\section*{Photocorrosion of wired copper pads: predicting the response to a change}

A p-type well in n-type silicon forms a junction. One copper pad is wired to the well and a second to the n-type region. Both pads lie under rinse water, an insulator covers the remaining surface, and steady light falls on the junction. When one condition is changed, does the copper loss rise or fall, and by what factor?

\subsection*{The loop}

\textbf{Predict.} Which pad dissolves?

The junction field drives photogenerated holes to the p side and electrons to the n side, so the p side becomes positive. Conventional current leaves it through its pad, crosses the water and returns through the other pad. Current passing from metal into water is an oxidation. The pad on the p side is therefore the anode, and it dissolves.

Count the current $I$ as positive in this direction, and let $V$ be the potential of the p side minus that of the n side. The junction is taken to obey the diode law without a shunt,
\begin{equation}
I=I_L-I_s\left[\exp(V/V_t)-1\right],\qquad V_t=\frac{mkT}{e}.
\label{eq:diode}
\end{equation}
Here $I_s$ is the saturation current, $m$ the ideality factor, $k$ Boltzmann's constant, $T$ the temperature and $e$ the elementary charge. The photocurrent $I_L>0$ is proportional to the light intensity and independent of $V$.

The load rests on these premises. The pads have equal rest potentials and polarise linearly, with an interface resistance $\rho$ for unit area. Wires and bulk silicon have no resistance. The pads are discs of radius $a$ (anode) and $b$ (cathode), flush with the insulator, under a half-space of water of conductivity $\kappa$. They are treated as far apart, each adding the spreading resistance of an isolated equipotential disc in series with its interface:
\begin{equation}
V=IR,\qquad R=R_w+\frac{\rho}{\pi a^2}+\frac{\rho}{\pi b^2},\qquad R_w=\frac{1}{4\kappa a}+\frac{1}{4\kappa b}.
\label{eq:load}
\end{equation}
The whole anode current is assigned to $\mathrm{Cu}\to\mathrm{Cu}^{2+}+2e^-$, and the geometry is held fixed. With $n$ metal atoms per unit volume, Faraday's law gives the mean recession rate of the anode,
\begin{equation}
v=\frac{I}{2en\pi a^2}.
\label{eq:rate}
\end{equation}

\subsection*{Solving for the current}

\textbf{Predict.} After $V=IR$ is inserted, $I$ stands both inside and outside the exponential. Which variable brings the equation to the form $w\exp w=\text{constant}$?

Take the part of $I_L+I_s$ that does not reach the load, in units of $V_t/R$. Define
\begin{equation}
u=\frac{IR}{V_t},\qquad w=\frac{(I_L+I_s-I)R}{V_t}=\frac{I_sR}{V_t}\exp u ,
\label{eq:uw}
\end{equation}
where the last equality is Eq.~\eqref{eq:diode}. Since $u+w=(I_L+I_s)R/V_t$, multiplying by $\exp w$ removes the unknown from the right side:
\begin{equation}
w\exp w=\frac{I_sR}{V_t}\exp\frac{(I_L+I_s)R}{V_t}.
\end{equation}
The right side is positive, so there is one real solution, given by the principal Lambert function $W$. Hence
\begin{equation}
I=I_L+I_s-\frac{V_t}{R}\,W\!\left[\frac{I_sR}{V_t}\exp\frac{(I_L+I_s)R}{V_t}\right].
\label{eq:result}
\end{equation}

The differential resistance of the junction is $r_d=V_t/(I_s\exp u)$, so $w=R/r_d$. Two abbreviations, each between 0 and 1, will carry the predictions:
\begin{equation}
f=\frac{w}{1+w},\qquad g=\frac{1-\exp(-u)}{u}.
\end{equation}

\textbf{Predict.} What sets the current when $f$ is near 0, and what sets it when $f$ is near 1?

By Eq.~\eqref{eq:uw}, the current lost through the junction is $I_s(\exp u-1)=wgI$, so $I_L=I(1+wg)$. The open-circuit voltage is $V_{oc}=V_t\ln(1+I_L/I_s)$, and the same equation gives $V_{oc}-V=V_t\ln(1+u/w)$, which is positive and less than $V_tu/w=V/w$. These two relations yield
\begin{equation}
(1-f)\,I_L<I<I_L,\qquad f\,\frac{V_{oc}}{R}<I<\frac{V_{oc}}{R}.
\label{eq:bounds}
\end{equation}
For $f$ near 0 the first pair closes in: $I\approx I_L$, and the loop is \emph{light-limited}. For $f$ near 1 the second pair closes in: $I\approx V_{oc}/R$, and the loop is \emph{load-limited}.

\subsection*{The response to small changes}

\textbf{Predict.} Give the sign of the change in $I$ when each of $I_L$, $I_s$, $R$ and $V_t$ is raised separately.

Differentiating Eq.~\eqref{eq:diode} gives
\begin{equation}
dI=dI_L-(\exp u-1)\,dI_s-I_s\exp(u)\,du ,
\end{equation}
with $du=u\,(d\ln I+d\ln R-d\ln V_t)$. Use $I_su\exp u=wI$, collect the terms in $d\ln I$ and divide by $(1+w)I$:
\begin{equation}
d\ln I=(1-f+fg)\,d\ln I_L-fg\,d\ln I_s-f\,d\ln R+f\,d\ln V_t .
\label{eq:response}
\end{equation}
The current rises with $I_L$ and $V_t$ and falls with $I_s$ and $R$. These signs hold for all positive parameter values, so they also hold for finite changes. The sizes depend on $f$ and $g$, which move during a change, so a finite factor is calculated from Eq.~\eqref{eq:result}.

\subsection*{Three starting states}

Take $T=300$ K, $a=5$ $\mu$m and $b=20$ $\mu$m. The assumed parameters of the model are $m=1$, $I_s=1$ fA, $\kappa=1$ $\mu$S/cm, $\rho=10$ $\Omega\,\mathrm{cm}^2$ and $n=80$ $\mathrm{nm}^{-3}$, together with the three assumed photocurrents in the table. All results below are those of this model. It has $V_t=25.9$ mV and $R=639$ M$\Omega$, of which the water contributes $R_w=625$ M$\Omega$.

\begin{center}
\begin{tabular}{lccccc}
State & $I_L$ (nA) & $I$ (nA) & $u$ & $f$ & $v$ (nm/s)\\
\hline
dim & 0.1 & 0.100 & 2.47 & 0.0003 & 0.0497\\
knee & 0.5 & 0.443 & 10.9 & 0.5838 & 0.220\\
bright & 10 & 0.650 & 16.1 & 0.9957 & 0.323
\end{tabular}
\end{center}

The dim state is light-limited, the bright state is load-limited, and the knee state lies between them. Each change below starts afresh from these states, and a prime marks a value after the change. At fixed $a$, Eq.~\eqref{eq:rate} gives $v'/v=I'/I$.

The loop current $I$ from Eq.~\eqref{eq:result} is plotted against the photocurrent $I_L$ at $T=300$ K, $I_s=1$ fA and $R=639$ M$\Omega$, with the three states marked and the two upper bounds of Eq.~\eqref{eq:bounds} drawn for comparison. In weak light the current follows $I_L$, whereas in strong light it follows $V_{oc}/R$, which grows only logarithmically with $I_L$. The knee state lies near the crossing of the two bounds.

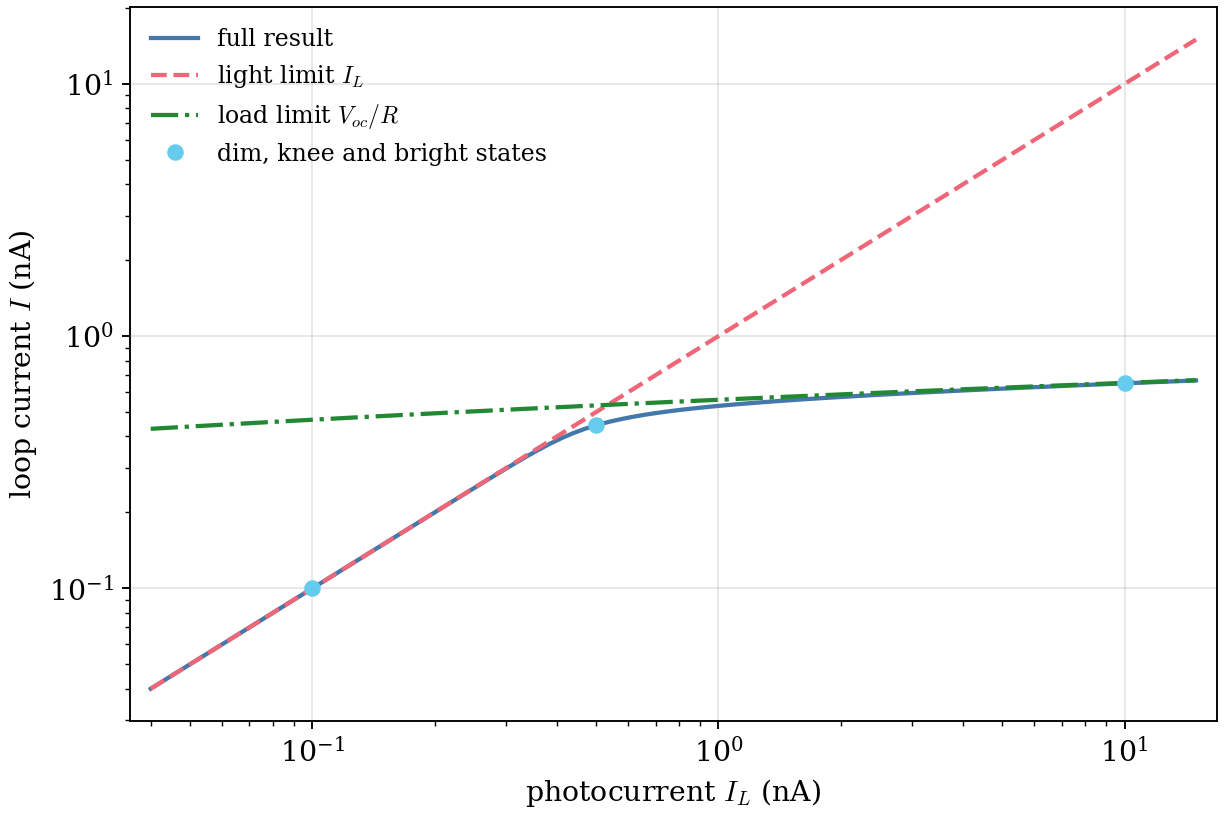

\subsection*{Change 1: halve the light}

\textbf{Predict.} Does half the light mean half the corrosion?

\emph{Reasoning.} The coefficient $1-f+fg$ lies between 0 and 1, so $I'/I$ lies between $1/2$ and 1. In the dim state $I$ follows $I_L$, and the factor should be close to $1/2$. In the bright state $I$ follows $V_{oc}$, which for $I_L\gg I_s$ drops by $V_t\ln2$. From $V_{oc}=0.417$ V the expected factor is $1-V_t\ln2/V_{oc}=0.957$.

\emph{Calculation.} Equation~\eqref{eq:result} gives 0.500 (dim), 0.563 (knee) and 0.953 (bright). To find the dimming that does halve the bright current, insert that halved current and its voltage into Eq.~\eqref{eq:diode} and solve for the photocurrent. The result is 0.328 nA, so the light must be reduced by a factor of 30.5.

\subsection*{Change 2: double the conductivity of the water}

\textbf{Predict.} In which state does the current nearly double? How far can it rise in the knee state?

\emph{Reasoning.} The conductivity enters through $R_w\propto1/\kappa$, so
\begin{equation}
\frac{d\ln I}{d\ln\kappa}=f\,\frac{R_w}{R}>0 .
\label{eq:kappa}
\end{equation}
Doubling $\kappa$ lowers the loop resistance to 326 M$\Omega$. The bright current should rise by about $R/R'=1.959$. The dim current is already close to its ceiling $I_L$ and should hardly move. In the knee state that ceiling limits the factor to $I_L/I=1.128$.

\emph{Calculation.} The factors are 1.000 (dim), 1.127 (knee) and 1.950 (bright). Holding $f$ at its starting value in the knee state would give $(R/R')^f=1.481$, above the ceiling. That estimate is too high because $f$ falls to 0.0068 during the change: the loop becomes light-limited.

\subsection*{Change 3: double the junction area}

Let both $I_L$ and $I_s$ be proportional to the illuminated junction area, with the pads unchanged.

\textbf{Predict.} In the bright state, does a doubled well act like doubled light?

\emph{Reasoning.} Put $d\ln I_L=d\ln I_s=d\ln A$ in Eq.~\eqref{eq:response}, where $A$ is the area. The terms in $fg$ cancel:
\begin{equation}
\frac{d\ln I}{d\ln A}=1-f>0 .
\end{equation}
The dim current should nearly double. The ratio $I_L/I_s$ is unchanged, so $V_{oc}$ stays fixed, whereas doubled light would raise it. By Eq.~\eqref{eq:bounds}, no increase of area can then raise the bright current by more than the factor $V_{oc}/V=1.0042$.

\emph{Calculation.} The factors are 1.997 (dim), 1.135 (knee) and 1.0021 (bright). Doubled light gives the larger factor 1.045 in the bright state.

\subsection*{Change 4: halve the anode radius}

\textbf{Predict.} A smaller anode raises $R$ and so lowers the current. Does it recede more slowly?

\emph{Reasoning.} Equation~\eqref{eq:rate} divides the current by the pad area. Differentiating Eq.~\eqref{eq:load} with respect to $a$ and using Eq.~\eqref{eq:response} gives
\begin{equation}
\frac{d\ln v}{d\ln a}=-2+\frac{f}{R}\left(\frac{1}{4\kappa a}+\frac{2\rho}{\pi a^2}\right).
\end{equation}
The bracket is less than $2R$ and $f<1$, so the derivative is negative: the smaller pad recedes faster. In the dim state nearly the same current leaves a quarter of the area, and $v$ should rise by a factor close to 4. In the bright state the new resistance, $R'=1180$ M$\Omega$, cuts the current, and the expected factor is $4R/R'=2.171$.

\emph{Calculation.} The ratios $v'/v$ are 3.997 (dim), 2.447 (knee) and 2.175 (bright). In the bright state the current, and with it the amount of copper lost per second, changes by the factor 0.544, while the depth lost per second grows.

\subsection*{Change 5: warm the rinse and the wafer}

Keep $I_L$ fixed and $m=1$. As further premises, let
\begin{equation}
I_s\propto T^3\exp\left(-\frac{E_g}{kT}\right),\qquad R\propto\exp(-\beta T),
\end{equation}
with $E_g$ held at the silicon band gap of 1.12 eV (compiled value at 300 K, Wing 2021). Compare a fixed load, $\beta=0$, with an assumed $\beta=0.02$ $\mathrm{K}^{-1}$, for a warming of $\Delta T=10$ K.

\textbf{Predict.} A larger $V_t$ raises the current and a larger $I_s$ lowers it. Which wins at fixed load, and can a falling $R$ reverse the outcome?

\emph{Reasoning.} Insert $d\ln V_t/dT=1/T$, $d\ln I_s/dT=(3+E_g/kT)/T$ and $d\ln R/dT=-\beta$ into Eq.~\eqref{eq:response}:
\begin{equation}
\frac{d\ln I}{dT}=f\,(\beta-\beta^*),\qquad \beta^*=\frac{g\,(3+E_g/kT)-1}{T}.
\end{equation}
In the bright state $g\approx1/u$, and $u=16.1$ is smaller than $3+E_g/kT=46.3$. Thus $\beta^*>0$, and the saturation current wins at fixed load. The thresholds $\beta^*$ are 0.0539 (dim), 0.0108 (knee) and 0.0063 (bright), in $\mathrm{K}^{-1}$. All are positive, and the assumed $\beta$ exceeds the last two. The falling load should therefore reverse the sign in the knee and bright states, but not in the dim state, where the small $f$ suppresses either response. For the bright state, the estimate $\exp[f(\beta-\beta^*)\Delta T]$ is 0.939 at fixed load and 1.146 with the falling load.

\emph{Calculation.} At fixed load, Eq.~\eqref{eq:result} gives the factors 0.9997 (dim), 0.932 (knee) and 0.937 (bright). With the falling load it gives 0.9998, 1.043 and 1.144. All six signs are as predicted.

\subsection*{Choosing between two remedies}

\textbf{Predict.} Either the light or the conductivity may be halved. Which saves more copper in each state?

\emph{Reasoning.} Compare the coefficient $1-f+fg$ for light with $fR_w/R$ from Eq.~\eqref{eq:kappa}. In the dim state they are close to 1 and 0, so dimming should win. In the bright state they are 0.066 and 0.975, so the less conductive water should win. In the knee state they are 0.470 and 0.571, so the two effects should be comparable.

\emph{Calculation.} Equation~\eqref{eq:result} gives these values of $v'/v$:

\begin{center}
\begin{tabular}{lccc}
Change & dim & knee & bright\\
\hline
light halved & 0.500 & 0.563 & 0.953\\
conductivity halved & 0.999 & 0.573 & 0.506
\end{tabular}
\end{center}

In the light-limited state, halving the light nearly halves the copper loss. In the load-limited state, where the water supplies most of $R$ in this model, halving the conductivity nearly halves it.